# Excess base current from an irradiated emitter–base surface

## Premises and conventions

The emitter–base junction of an npn transistor meets an oxide-covered silicon surface along a line of length $P$. X-ray exposure raises the density of traps at this surface. The quantity sought is the added base current $\Delta I_B$ from recombination where the junction's depletion region meets the oxide. Recombination on the neutral surfaces beside that strip is a separate term and is bounded further on.

The charge $q$ is positive, $k_B$ is Boltzmann's constant and $T$ the temperature. The junction voltage $V$ is positive in forward bias and excludes voltage drops in the neutral regions and contacts. Two abbreviations are used:

$$V_T=\frac{k_BT}{q},\qquad v=\frac{V}{V_T}.$$

The derivation rests on these premises:

1. Carriers obey Boltzmann statistics, with intrinsic density $n_i$. The electron and hole quasi-Fermi levels are flat across the depletion strip.
2. Each trap holds at most one electron, and its occupancy is stationary. Traps have areal density $N_t$ and equal capture coefficients $c$ for electrons and holes. The surface recombination velocities are then equal, $s_n=s_p=s=cN_t$.
3. The trap level first lies at the intrinsic level. Other levels are treated after the main result.
4. The coordinate $x$ runs along the surface, at right angles to the junction line, toward the emitter. Its origin is the line where $n=p$. The surface element is $P\,dx$.
5. Around this line the electric field along the surface has the constant magnitude $E$. It points from emitter to base, so the electrostatic potential $\psi$ obeys $d\psi/dx=+E$.
6. Irradiation changes $N_t$ and leaves $E$, $n_i$ and the other components of base current unchanged.

## Recombination rate at the surface

Let $f$ be the probability that a trap is occupied by an electron. For a moment the capture coefficients $c_n$ and $c_p$ are kept distinct. The net rate of electron capture per unit area is

$$U_n=N_tc_n\left[n(1-f)-n_1f\right],$$

and the net rate of hole capture is

$$U_p=N_tc_p\left[pf-p_1(1-f)\right].$$

The terms in $n_1$ and $p_1$ describe emission. Detailed balance fixes them: in equilibrium each bracket vanishes separately, so $n_1=n_0(1-f_0)/f_0$ and $p_1=p_0f_0/(1-f_0)$, where the subscript 0 marks equilibrium. Their product is $n_1p_1=n_0p_0=n_i^2$. They are the carrier densities that would exist with the Fermi level at the effective trap level.

A stationary occupancy requires $U_n=U_p$. Solving this linear equation for $f$ gives

$$f=\frac{c_nn+c_pp_1}{c_n(n+n_1)+c_p(p+p_1)}.$$

Put into $U_n$, this yields a numerator in which the terms $c_nnn_1$ cancel:

$$U=N_t\,\frac{c_nc_p\,(np-n_i^2)}{c_n(n+n_1)+c_p(p+p_1)}.$$

With $c_n=c_p=c$, $s=cN_t$ and $n_1=p_1=n_i$, the rate becomes

$$U=s\,\frac{np-n_i^2}{n+p+2n_i}.$$

## Carrier densities along the surface

Let $\varphi_n$ and $\varphi_p$ be the quasi-Fermi potentials. Boltzmann statistics give

$$n=n_i\exp\frac{\psi-\varphi_n}{V_T},\qquad p=n_i\exp\frac{\varphi_p-\psi}{V_T},\qquad \varphi_p-\varphi_n=V.$$

Multiplication gives $np=n_i^2e^{v}$, independent of position in the strip. Where $n=p$, both densities therefore equal $n_ie^{v/2}$. The potential there is $\psi=(\varphi_n+\varphi_p)/2$.

Away from this line the potential changes by $Ex$. With the scaled coordinate

$$u=\frac{x}{\ell},\qquad \ell=\frac{V_T}{E}=\frac{k_BT}{qE},$$

the densities are

$$n=n_ie^{v/2}e^{u},\qquad p=n_ie^{v/2}e^{-u}.$$

Their sum is $2n_ie^{v/2}\cosh u$, and the recombination rate becomes

$$U(u)=sn_i\,\frac{e^{v}-1}{2e^{v/2}\cosh u+2}
=\frac{sn_i}{2}\,\frac{e^{v/2}(1-e^{-v})}{\cosh u+e^{-v/2}}.$$

For $V>0$ the rate peaks at $u=0$, because the numerator is constant and the denominator is smallest there. The product $np$ is the same throughout the strip, and the sum $n+p$ is least where the two densities are equal.

## Integration over the strip

Each recombination event removes one hole, which the base contact replaces, and one electron, which the emitter replaces. The strip therefore contributes the base current

$$I_s=qP\int U\,dx=qP\ell\int_{-\infty}^{\infty}U(u)\,du.$$

The infinite limits continue the uniform-field model beyond the strip.

For $V>0$, define an angle $\theta$ by

$$\cos\theta=e^{-v/2},\qquad 0<\theta<\frac{\pi}{2}.$$

The integral needed is

$$J=\int_{-\infty}^{\infty}\frac{du}{\cosh u+\cos\theta}.$$

Set $t=\tanh(u/2)$. Then $\cosh u=(1+t^2)/(1-t^2)$ and $du=2\,dt/(1-t^2)$, so the factors $1-t^2$ cancel:

$$J=\int_{-1}^{1}\frac{2\,dt}{(1+\cos\theta)+(1-\cos\theta)t^2}
=\frac{4}{\sin\theta}\arctan\sqrt{\frac{1-\cos\theta}{1+\cos\theta}}.$$

The square root equals $\tan(\theta/2)$, hence

$$J=\frac{2\theta}{\sin\theta}.$$

Since $1-e^{-v}=\sin^2\theta$, the current is

$$I_s=qP\ell\,\frac{sn_i}{2}\,e^{v/2}\sin^2\theta\,\frac{2\theta}{\sin\theta}
=qP\ell sn_i\,e^{v/2}\,\theta\sin\theta.$$

Using $q\ell=k_BT/E$ and $e^{v/2}\sin\theta=\sqrt{e^v-1}$ gives the closed form

$$\boxed{I_s=\frac{k_BTPsn_i}{E}\sqrt{e^{v}-1}\;\arccos\!\left(e^{-v/2}\right)}$$

for the uniform-field model at positive bias.

Its small-bias limit provides a check. For $v\to0$, the relation $1-\theta^2/2\simeq1-v/2$ gives $\theta\simeq\sqrt v$, while $\sqrt{e^v-1}\simeq\sqrt v$. The current becomes $qPsn_iV/E$: it vanishes in equilibrium and is proportional to $V$ near it.

## Forward bias and the excess current

For $e^{v/2}\gg1$, the angle tends to $\pi/2$ and $\sqrt{e^v-1}$ tends to $e^{v/2}$ in ratio. The current reduces to

$$I_s\simeq\frac{\pi k_BTPsn_i}{2E}\exp\frac{qV}{2k_BT}.$$

Let the recombination velocity be $s_0$ before exposure and $s_0+\Delta s$ after it. The current is linear in $s$, and premise 6 keeps the other factors fixed. Subtraction gives

$$\boxed{\Delta I_B\simeq\frac{\pi k_BTP\,\Delta s\,n_i}{2E}\exp\frac{qV}{2k_BT}},\qquad \Delta s=c\,\Delta N_t.$$

If the unexposed surface has $s_0=0$, then $\Delta s$ is the full recombination velocity $s$. If irradiation also changes the field from $E_0$ to $E_1$, the same subtraction replaces $\Delta s/E$ by $(s_0+\Delta s)/E_1-s_0/E_0$.

The factors have a direct interpretation. In this limit the peak recombination rate is $sn_ie^{v/2}/2$. Dividing the integrated rate by the peak gives an effective strip width

$$w_s=\pi\ell=\frac{\pi k_BT}{qE}.$$

A larger field narrows the region in which electrons and holes have comparable densities. This is why $E$ appears in the denominator.

## Traps away from the intrinsic level

For another trap level, write $n_1=n_ie^{\eta}$ and $p_1=n_ie^{-\eta}$. The constant in the denominator of $U$ changes from $2n_i$ to $2n_i\cosh\eta$, so

$$U=\frac{sn_i}{2}\,\frac{e^{v/2}(1-e^{-v})}{\cosh u+e^{-v/2}\cosh\eta}.$$

At fixed $\eta$ the second term in the denominator vanishes as $v\to\infty$. After division by $sn_ie^{v/2}$, the integrand is bounded by $1/(2\cosh u)$, which is integrable. Dominated convergence permits the limit inside the integral:

$$\int_{-\infty}^{\infty}\frac{du}{2\cosh u}
=\left[\arctan(e^u)\right]_{-\infty}^{\infty}=\frac{\pi}{2}.$$

The forward-bias result is therefore unchanged when $e^{v/2}\gg\cosh\eta$. For several independent levels that all satisfy this condition, their values of $cN_t$ add to give $s$.

## Ideality factor

Define the local ideality factor $m$ by

$$\frac1m=V_T\frac{d\ln I_s}{dV}=\frac{d\ln I_s}{dv}.$$

At fixed $E$ and $s$, differentiation of the closed form gives

$$\frac1m=\frac{e^v}{2(e^v-1)}+\frac{1}{2\theta\sqrt{e^v-1}}.$$

The first term exceeds $1/2$ and the second is positive, so $m<2$ at finite positive bias. As $v\to\infty$, the first term tends to $1/2$ and the second to zero. Thus $m\to2$ **at fixed field**.

In a junction the field may itself depend on $V$. The forward-bias expression then gives

$$\frac1m=\frac12-\frac{d\ln E}{dv}.$$

Forward bias that lowers $E$ widens the recombination strip. The current then rises faster than $e^{v/2}$, and $m$ is smaller than 2.

## Field from a junction model

The illustration needs a value of $E$. Take an abrupt junction at right angles to the surface, with uniform acceptor density $N_A$ in the base and donor density $N_D$ in the emitter. The net interface and oxide charge is zero before and after exposure, and the field normal to the surface vanishes. The potential near the surface then varies along $x$ alone. The depletion approximation is used, with permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.

Let $z$ be the distance from the base-side depletion edge and $\phi$ the potential above that of the neutral base. Poisson's equation is $d^2\phi/dz^2=qN_A/\varepsilon$, with $\phi=d\phi/dz=0$ at $z=0$. Integration yields

$$\phi=\frac{qN_Az^2}{2\varepsilon},\qquad \frac{d\phi}{dz}=\frac{qN_Az}{\varepsilon}=\sqrt{\frac{2qN_A\phi}{\varepsilon}}.$$

At low injection the neutral base has $p=N_A$. In the strip, $p=N_Ae^{-\phi/V_T}$. Setting this equal to $n_ie^{v/2}$ locates the line $n=p$:

$$\phi_*=V_T\ln\frac{N_A}{n_i}-\frac V2,\qquad E=\sqrt{\frac{2qN_A\phi_*}{\varepsilon}}.$$

This line must lie on the base side of the metallurgical junction. The total potential difference is $\phi_t=V_T\ln(N_AN_D/n_i^2)-V$. Equal and opposite depletion charges divide it so that the base side carries $\phi_j=\phi_tN_D/(N_A+N_D)$. The condition is $0<\phi_*<\phi_j$.

Let $b=\phi_*/V_T$. Since $E\propto\sqrt b$ and $db/dv=-1/2$, the field derivative is $d\ln E/dv=-1/(4b)$. The ideality factor becomes

$$\frac1m=\frac12+\frac1{4b},\qquad m=\frac{4b}{2b+1}<2.$$

### Effect of the varying field

The field in this model varies within the strip. With $\phi=\phi_*+V_Tu$, the element of length is $dx=\ell(1+u/b)^{-1/2}du$. The forward-bias current is therefore multiplied by

$$g=\frac1\pi\int_{-b}^{u_j}\frac{du}{\cosh u\,\sqrt{1+u/b}},\qquad u_j=\frac{\phi_j-\phi_*}{V_T},$$

when the integral covers the base side of the depletion region. Substituting $1+u/b=y^2$ removes the endpoint singularity:

$$g=\frac{2b}{\pi}\int_0^{y_j}\frac{dy}{\cosh[b(y^2-1)]},\qquad y_j=\sqrt{\phi_j/\phi_*}.$$

For large $b$ and $u_j$, expand the inverse square root as $1-u/(2b)+3u^2/(8b^2)+\dots$. The linear term integrates to zero by symmetry. The Fourier integral $\int_{-\infty}^{\infty}\cos(ku)\,du/\cosh u=\pi/\cosh(\pi k/2)$, differentiated twice at $k=0$, gives $\int_{-\infty}^{\infty}u^2\,du/\cosh u=\pi^3/4$. Thus

$$g\simeq1+\frac{3\pi^2}{32b^2}.$$

The first correction is quadratic in $1/b$, which supports the use of the field at the line $n=p$.

### Bound on recombination beside the strip

On the neutral base surface $p\ge N_A$, and the electron density is taken not to exceed its edge value $n_i^2e^v/N_A$. Hence $U<s\,np/p=sn\le sn_i^2e^v/N_A$. The corresponding bound on the neutral emitter surface has $N_D$ in place of $N_A$. If traps cover a width $w$ on each side, the ratio of the neutral-surface current to the strip current is less than

$$r=\frac{2wn_ie^{v/2}}{\pi\ell}\left(\frac1{N_A}+\frac1{N_D}\right).$$

This ratio grows as $e^{v/2}$ at fixed field, because the neutral-surface bound grows as $e^v$.

## Numerical illustration: a power npn transistor exposed to X-rays

Consider a model power transistor with emitter perimeter $P=$ 10 cm at $T=$ 300 K and $V=$ 0.3 V. The following parameters are assumed:

| Assumed parameter | Value |
|---|---:|
| Intrinsic density $n_i$ | 10¹⁰ cm⁻³ |
| Relative permittivity $\varepsilon_r$ | 12 |
| Base doping $N_A$ | 10¹⁷ cm⁻³ |
| Emitter doping $N_D$ | 10¹⁹ cm⁻³ |
| Capture coefficient $c$ | 10⁻⁸ cm³/s |
| Trap density added by X-rays, $\Delta N_t$ | 10¹¹ cm⁻² |
| Neutral surface width on each side, $w$ | 0.001 cm |

The increase in recombination velocity is $\Delta s=c\,\Delta N_t=$ 1000 cm/s.

The line $n=p$ lies at $\phi_*=$ 0.267 V above the neutral-base potential. This is below the base-side total $\phi_j=$ 0.646 V, so the line lies in the base depletion region. The local field is $E=$ 8.97 × 10⁴ V/cm, and the effective recombination width is $w_s=$ 9.06 nm.

With $v=$ 11.6, the exponential factor is $e^{v/2}=$ 331. The forward-bias formula gives

$$\Delta I_B=\frac{\pi k_BTP\,\Delta s\,n_i}{2E}e^{v/2},$$

which evaluates to **2.40 × 10⁻⁹ A**.

The derived corrections can now be evaluated. The closed form at finite bias lies 0.19 percent below this value. The field variation raises the forward-bias result by 0.97 percent. Recombination on the neutral surfaces adds less than 7.4 percent of the strip current.

Toward zero bias the closed form bends away from the forward-bias exponential and joins the small-bias limit $qP\,\Delta s\,n_iV/E$. The three expressions for $\Delta I_B$ are plotted against $V$ at $T=$ 300 K, $P=$ 10 cm and $\Delta s=$ 1000 cm/s, with the tabulated dopings held fixed and $E$ taken from the junction model at each voltage.

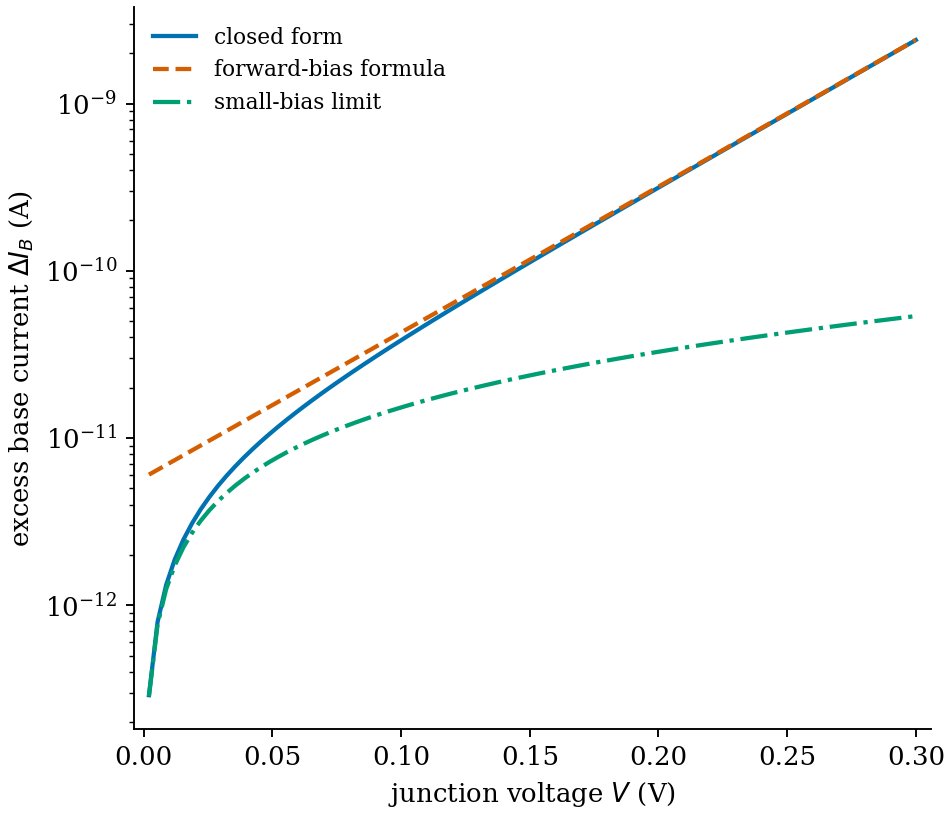

The bias dependence of $E$ gives a local ideality factor $m=$ 1.91, compared with the fixed-field limit of 2. These values belong to the model defined by the assumed parameters.